# Moving a Renner seam in HCCO

How does an intersection of two electronic states move when the coupling between two bends changes?

Take a quadratic model of quasi-linear HCCO: stretches are frozen, and spin and end-over-end rotation are omitted. At linearity the states $\Lambda=\pm1$ are degenerate. The bends have dimensionless amplitudes $r_4,r_5$ and azimuths $\phi_4,\phi_5$, with the signs of the mode vectors fixed. Both states share a diagonal potential that depends on the azimuths through $\phi_4-\phi_5$ alone. Their coupling is $\langle-1|H|{+1}\rangle=W/2$, with

$$W=a r_4^2e^{2i\phi_4}+b r_5^2e^{2i\phi_5}+2c\,r_4r_5e^{i(\phi_4+\phi_5)},$$

where $a=\epsilon_4k_4$, $b=\epsilon_5k_5$ and $c$ is real. The eigenvalues differ by $\Delta=|W|$.

Each term of $W$ lowers $\Lambda$ by 2 and raises $l_4+l_5$ by 2. Changing $c$ therefore leaves $K=\Lambda+l_4+l_5$ conserved.

In a $D_{\infty h}$ chain with one *g* and one *u* bend, inversion symmetry forces $c=0$. HCCO has no inversion centre, so $c$ may differ from zero.

## The starting point

Let $\rho=r_4/r_5$ and $\delta=\phi_4-\phi_5$. Factoring $r_4r_5e^{i(\phi_4+\phi_5)}$ out of $W$ gives

$$\Delta=r_4r_5\left|a\rho e^{i\delta}+\frac{b}{\rho}e^{-i\delta}+2c\right|.$$

The gap closes when the real and imaginary parts both vanish:

$$\left(a\rho+\frac b\rho\right)\cos\delta=-2c,\qquad \left(a\rho-\frac b\rho\right)\sin\delta=0.$$

Assume $a=$ 200 meV and $b=$ 50 meV. At $c=0$ the seam lies at $\delta=\pm\pi/2$ and $\rho=\sqrt{b/a}=$ 0.500. Since $r_5$ stays free, each solution is a line of bent geometries.

## Change 1: switch on a positive $c$

**Predict:** does $\delta$ grow or shrink from $\pi/2$?

The cosine must turn negative to cancel $c$, so $\delta$ grows. While $c^2<ab$, the ratio $\rho$ stays put and

$$\cos\delta=-\frac{c}{\sqrt{ab}}.$$

For an assumed $c=$ 40 meV, $\delta$ becomes 114°. At the old seam point with $r_5=$ 0.4, a gap $2|c|r_4r_5=$ 6.40 meV opens.

## Change 2: reverse the sign of $c$

**Predict:** which of these two results changes?

The angle moves the other way, to 66.4°. The gap at the old point depends on $|c|$ and is unchanged.

## Change 3: raise $c$ beyond $\sqrt{ab}$

**Predict:** what happens when the cosine can go no further?

At $c=\sqrt{ab}=$ 100 meV the two mirror-image seams meet at $\delta=\pi$. Beyond it, $\sin\delta=0$ and the seams are planar:

$$\rho_\pm=\frac{c\pm\sqrt{c^2-ab}}{a}.$$

An assumed $c=$ 125 meV gives $\rho_-=$ 0.250 and $\rho_+=$ 1, one on each side of the original ratio.

The plot below follows the angle $\delta$ of one of the two mirror-image seams, in radians, and the amplitude ratio $\rho$ as $c$ grows, with $a=$ 200 meV and $b=$ 50 meV held fixed. Up to $c=\sqrt{ab}$ only the angle moves, from $\pi/2$ to $\pi$; beyond it the angle stays at $\pi$ and the single ratio splits into $\rho_+$ and $\rho_-$.

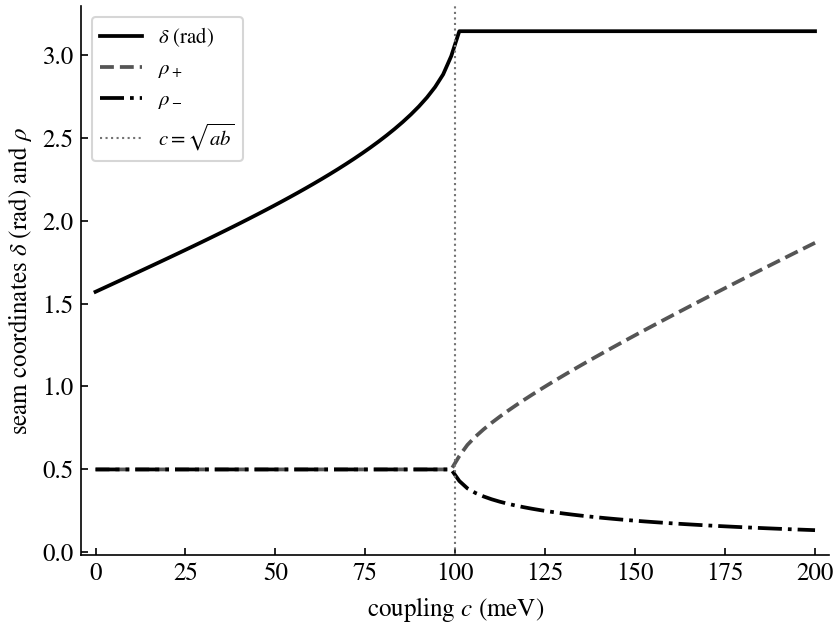

Are these intersections conical? Expanding both conditions about a seam point, on either side of the threshold, gives to first order

$$\Delta\simeq2r_4r_5\sqrt{|ab-c^2|}\,\sqrt{(d\delta)^2+(d\rho/\rho)^2}.$$

The gap is linear in both displacements, so the seam is conical unless $c^2=ab$. There the linear term vanishes.

## Change 4: return to $c=0$ and reverse the sign of $b$

**Predict:** does the seam stay non-planar?

Now $a\rho-b/\rho$ is positive, so $\sin\delta=0$. The real part then requires $\rho=\sqrt{|b|/a}$, again 0.500. The seam turns by $\pi/2$ into planar geometries, $\delta=0$ or $\pi$, without changing its amplitude ratio.